\section*{Capillary adhesion of a particle at fixed vapour pressure and finite gap}

A rigid, smooth sphere of radius $R$ sits above a flat plate, with closest distance $z\ge 0$ between them. A condensable vapour at temperature $T$ and pressure $p$ surrounds both. The saturation ratio is $s=p/p_{\rm sat}$, with $0<s<1$. Liquid that condenses in the gap forms a bridge whose force on the sphere is
\begin{equation}
F=4\pi R\gamma\cos\theta\left(1-\frac{z}{2r\cos\theta}\right),\qquad 0\le z<2r\cos\theta .
\label{main}
\end{equation}
Here $\gamma$ is the surface tension of the liquid, $\theta<\pi/2$ is its contact angle on both solids, measured through the liquid, and $r$ is the Kelvin radius set by the vapour. A positive $F$ is an attraction. Direct forces between the solids are not part of $F$, and gravity is left out of the balance. The result is the leading order for $r/R\to 0$ at fixed $\theta$ and fixed $\zeta=z/(2r\cos\theta)<1$. The problems below derive it, find its first correction and apply it to a particle on a wafer.

\subsection*{Problem 1: The vapour sets the suction}

The liquid is incompressible with molecular volume $v$, the vapour is an ideal gas, and $vp_{\rm sat}\ll k_{\rm B}T$. Find the pressure deficit $p-p_{\rm l}$ of a liquid in equilibrium with the vapour.

\textbf{Solution.} Let $\mu_{\rm sat}$ be the chemical potential at saturation. The two phases have
\begin{equation}
\mu_{\rm vap}=\mu_{\rm sat}+k_{\rm B}T\ln s,\qquad
\mu_{\rm liq}=\mu_{\rm sat}+v\,(p_{\rm l}-p_{\rm sat}).
\end{equation}
Equating them gives $p_{\rm sat}-p_{\rm l}=(k_{\rm B}T/v)\ln(1/s)$. The wanted deficit $p-p_{\rm l}$ is smaller than this by $p_{\rm sat}(1-s)$. Since $1-s<\ln(1/s)$ for $s<1$, that difference is a fraction below $vp_{\rm sat}/(k_{\rm B}T)$ of the right-hand side, and the premise lets us drop it. Define the Kelvin radius by $p-p_{\rm l}=\gamma/r$. Then
\begin{equation}
\frac{\gamma}{r}=\frac{k_{\rm B}T}{v}\ln\frac1s,\qquad
r=\frac{\gamma v}{k_{\rm B}T\ln(1/s)} .
\label{kelvin}
\end{equation}
At fixed $T$ and $s$ the suction $\gamma/r$ does not depend on the gap. When the sphere moves slowly enough to keep equilibrium, liquid condenses or evaporates until the bridge fits this suction.

\subsection*{Problem 2: Where the bridge ends}

Find the local gap height at the edge of the bridge and the radius $x$ of the wetted circle, to leading order.

\textbf{Solution.} Cut the bridge with a plane through its axis of symmetry. For $r\ll x\ll R$ the two walls are nearly parallel at the edge, and the curvature around the axis, of order $1/x$, is small against $1/r$. The liquid surface in the cut is then a circular arc of radius $r$ with its centre on the vapour side.

Let $\varphi$ be the angle between the surface normal and the horizontal. Along the arc the height changes by $r\cos\varphi\,d\varphi$. The contact angle fixes the end values $\varphi=\pm(\pi/2-\theta)$, so the edge height is
\begin{equation}
H=\int_{-(\pi/2-\theta)}^{\pi/2-\theta} r\cos\varphi\,d\varphi=2r\cos\theta .
\label{height}
\end{equation}
At distance $\rho\ll R$ from the axis the gap between sphere and plate is
\begin{equation}
h(\rho)=z+R-\sqrt{R^2-\rho^2}\simeq z+\frac{\rho^2}{2R}.
\label{gap}
\end{equation}
The edge lies where $h(x)=H$, which gives
\begin{equation}
x^2=2R(H-z)=4Rr\cos\theta\,(1-\zeta).
\label{wet}
\end{equation}
At fixed $\theta$ and $\zeta$, both $r/x$ and $x/R$ scale as $\sqrt{r/R}$. The assumed ordering $r\ll x\ll R$ therefore holds in the stated limit.

\subsection*{Problem 3: The force}

Add the forces that the bridge exerts on the plate and obtain equation (\ref{main}).

\textbf{Solution.} The suction $\gamma/r$ acts on the wetted area $\pi x^2$. In addition, the liquid surface pulls along the contact line with vertical component $\gamma\sin\theta$ per unit length. The sum is
\begin{equation}
F_{\rm tot}=\pi x^2\frac{\gamma}{r}+2\pi x\gamma\sin\theta .
\label{balance}
\end{equation}
The second term divided by the first is $2r\sin\theta/x$, which vanishes as $\sqrt{r/R}$. The leading force is the first term. With equation (\ref{wet}),
\begin{equation}
F=\frac{2\pi R\gamma}{r}\,(2r\cos\theta-z)
=4\pi R\gamma\cos\theta\left(1-\frac{z}{2r\cos\theta}\right).
\end{equation}
At $z=0$ the Kelvin radius cancels, because the wetted area grows in proportion to $r$ while the suction falls as $1/r$. At $z>0$ the cancellation is incomplete, and the force depends on the vapour.

\subsection*{Problem 4: The same force from an energy}

At fixed temperature and chemical potential the equilibrium bridge minimises the grand potential $\Omega$. Derive the force from $\Omega$, and find the work needed to pull the sphere slowly from gap $z$ to $H$.

\textbf{Solution.} Let $A=\pi x^2$ be the wetted area on each solid. By Young's law, wetting changes the surface energy by $-\gamma\cos\theta$ per unit area on each of them. Replacing vapour by liquid costs $p-p_{\rm l}=\gamma/r$ per unit volume. Integrating the gap (\ref{gap}) over the wetted circle gives the volume $zA+A^2/(4\pi R)$. The energy of the curved edge is smaller by a factor of order $r/x$ and is left out here. Hence
\begin{equation}
\Omega(A)=-2\gamma\cos\theta\,A+\frac{\gamma}{r}\left(zA+\frac{A^2}{4\pi R}\right).
\end{equation}
This is a parabola in $A$ that opens upwards. For $z<H$ its minimum lies at $A=2\pi R(H-z)$, in agreement with equation (\ref{wet}). For $z\ge H$ the minimum over $A\ge0$ lies at $A=0$, and there is no bridge. Inserting the first minimum gives
\begin{equation}
\Omega_{\rm min}(z)=-\frac{\pi R\gamma}{r}(H-z)^2,\qquad
F=\frac{d\Omega_{\rm min}}{dz}=\frac{2\pi R\gamma}{r}(H-z).
\end{equation}
This is equation (\ref{main}) again. The work of slow separation is
\begin{equation}
W=\int_z^H F(z')\,dz'=\frac{\pi R\gamma}{r}(H-z)^2 .
\label{work}
\end{equation}
From contact, $z=0$, it equals $4\pi R\gamma r\cos^2\theta$. The contact force is independent of $r$, but the work is proportional to it: a higher saturation ratio lengthens the range of the attraction.

\subsection*{Problem 5: The first correction}

Find the relative change of $F$ to first order in $\sqrt{r/R}$.

\textbf{Solution.} Three effects enter at this order.

\emph{Surface tension pull.} The second term of equation (\ref{balance}) changes the force by the fraction $+2r\sin\theta/x$.

\emph{Slope of the sphere.} At the edge the sphere is tilted by $x/R$. The edge height becomes $r[\cos\theta+\cos(\theta+x/R)]$, which is lower than $H$ by $(rx/R)\sin\theta$. Since $F$ is proportional to $H-z=x^2/(2R)$, the force changes by the fraction $-2r\sin\theta/x$. This cancels the first effect.

\emph{Curvature around the axis.} This curvature equals $\cos\varphi/x$ and has the opposite sign to that of the arc. To keep the suction at $\gamma/r$, the curvature of the arc must rise to $1/r+\cos\varphi/x$. To first order the height element is then $r\cos\varphi\,(1-r\cos\varphi/x)\,d\varphi$, and the edge height falls by $c\,r^2/x$ with
\begin{equation}
c=\int_{-(\pi/2-\theta)}^{\pi/2-\theta}\cos^2\varphi\,d\varphi
=\frac{\pi}{2}-\theta+\sin\theta\cos\theta .
\end{equation}
Dividing this drop by $H-z$ gives the fraction by which the force falls:
\begin{equation}
\delta=\frac{c\,r^2}{x(H-z)}
=\frac{c}{4}\sqrt{\frac{r}{R}}\;\bigl[(1-\zeta)\cos\theta\bigr]^{-3/2}.
\label{delta}
\end{equation}
The corrected force is $F(1-\delta)$. The factor $(1-\zeta)^{-3/2}$ makes $\delta$ grow as the gap approaches $H$, so equation (\ref{main}) requires $\delta\ll1$ as well as $z<H$.

\subsection*{Problem 6: Force against saturation ratio}

Write the leading force at a fixed gap $z>0$ in terms of $s$. At which saturation ratio does it reach zero?

\textbf{Solution.} Insert equation (\ref{kelvin}) into equation (\ref{main}):
\begin{equation}
F=4\pi R\gamma\cos\theta-2\pi Rz\,\frac{k_{\rm B}T}{v}\ln\frac1s .
\label{humid}
\end{equation}
The slope $dF/d\ln s=2\pi Rzk_{\rm B}T/v$ contains neither the surface tension nor the contact angle. It is proportional to the gap. The leading force reaches zero at
\begin{equation}
s^*=\exp\left(-\frac{2\gamma v\cos\theta}{k_{\rm B}Tz}\right),\qquad
\frac{F}{4\pi R\gamma\cos\theta}=1-\frac{\ln s}{\ln s^*}\quad(s^*<s<1).
\label{threshold}
\end{equation}
Since $\delta$ diverges at this point, $s^*$ is the zero of the leading law, and the force close to it needs a calculation beyond equation (\ref{main}).

\subsection*{Problem 7: Pulling faster than the vapour can respond}

A bridge reaches equilibrium at gap $z_0<H$. The sphere is then moved to gap $z>z_0$ with no exchange of molecules between liquid and vapour. The liquid keeps the contact angle $\theta$ and a uniform pressure. Find the leading force.

\textbf{Solution.} Let $h_{\rm e}$ be the new edge height. The wetted area is $A=2\pi R(h_{\rm e}-z)$, and the volume from Problem 4 becomes
\begin{equation}
V=zA+\frac{A^2}{4\pi R}=\pi R\,(h_{\rm e}^2-z^2).
\end{equation}
Conservation of $V$ gives $h_{\rm e}^2=H^2+z^2-z_0^2$. By equation (\ref{height}) the arc now has radius $h_{\rm e}/(2\cos\theta)$, so the suction is $2\gamma\cos\theta/h_{\rm e}$. Its product with the area is
\begin{equation}
F_V=4\pi R\gamma\cos\theta\left(1-\frac{z}{\sqrt{H^2+z^2-z_0^2}}\right).
\label{fast}
\end{equation}
For $z>z_0$ the root exceeds $H$, hence $F_V>F$. At the starting gap the two forces agree, and for $z_0>0$ their slopes differ:
\begin{equation}
\left.\frac{dF_V}{dz}\right|_{z_0}=\left(1-\frac{z_0^2}{H^2}\right)\frac{dF}{dz}.
\end{equation}
At fixed vapour pressure the bridge loses liquid as the gap opens, and the force drops faster than at fixed volume.

\subsection*{Problem 8: A glass sphere on silicon in isopropanol vapour}

A glass sphere of diameter 2 $\mu$m rests above a silicon wafer at 300 K in isopropanol vapour with $s=$ 0.8. The calculation uses a model of this system with assumed parameters: surface tension 0.02 N/m, molecular volume 0.13 nm$^3$, a contact angle of 20 degrees on both solids, and a gap of 2 nm held open by small asperities. The area and volume taken up by the asperities are neglected. Find the force, its correction and the work of slow separation. Then vary the saturation ratio and the pulling speed.

\textbf{Solution.} The sphere radius is half the diameter, $R=$ 1000 nm. Equation (\ref{kelvin}) gives $r=$ 2.81 nm, and equation (\ref{height}) gives $H=$ 5.29 nm. The gap is smaller than $H$, so a bridge exists. Its wetted circle has radius $x=$ 81.1 nm.

At contact the leading force would be $4\pi R\gamma\cos\theta=$ 236 nN. The gap multiplies it by $1-z/H=$ 0.622, which leaves
\begin{equation}
F=4\pi R\gamma\cos\theta\left(1-\frac zH\right)
\end{equation}
equal to 147 nN. Equation (\ref{delta}) gives $\delta=$ 0.046, and the corrected force is 140 nN. By equation (\ref{work}), slow separation from this gap takes a leading-order work of 2.41 × 10⁻¹⁶ J.

The same formulas at other saturation ratios give the following leading forces and corrections.

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ & $r$ (nm) & $H$ (nm) & $x$ (nm) & $F$ (nN) & $\delta$\\
\hline
0.7 & 1.76 & 3.31 & 51.1 & 93.4 & 0.071\\
0.75 & 2.18 & 4.10 & 64.8 & 121 & 0.054\\
0.8 & 2.81 & 5.29 & 81.1 & 147 & 0.046\\
0.9 & 5.96 & 11.2 & 136 & 194 & 0.044\\
\hline
\end{tabular}
\end{center}

The correction stays below one tenth in every row. Lowering $s$ from 0.9 to 0.7 cuts the leading force by more than half. Equation (\ref{threshold}) places the zero of the leading law at $s^*=$ 0.554. With the asperities removed, so that $z=0$, the leading force would be 236 nN in every row, and drying the vapour within this range would not weaken it.

Equation (\ref{humid}), the leading force in terms of $s$, is plotted for four fixed gaps, with $R=$ 1000 nm, $T=$ 300 K, $\gamma=$ 0.02 N/m, $v=$ 0.13 nm$^3$ and $\theta=$ 20 degrees; below $s^*$, where there is no bridge, the force is drawn as zero. At contact the line is flat, while at every open gap the force falls as the vapour is dried. The wider the gap, the steeper the fall and the higher the saturation ratio at which the leading force vanishes.

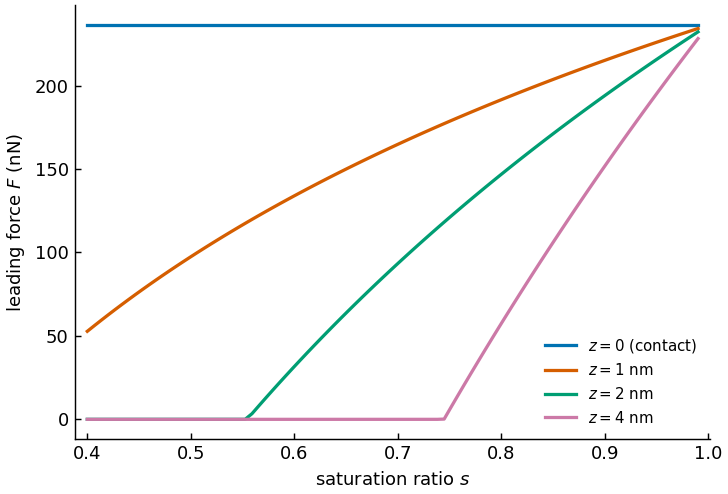

Now let the sphere be pulled from the original gap to 3 nm at $s=$ 0.8. If the pull is slow enough for equilibrium with the vapour, equation (\ref{main}) gives 102 nN at the new gap. If the liquid volume stays fixed, equation (\ref{fast}) gives 113 nN. Both are leading-order values.

The solids enter these forces through the contact angle, the sphere radius and the gap. For this model particle, lowering the vapour pressure weakens the bridge because the asperities hold the gap open, and a slow pull lets evaporation reduce the force further than a fast one.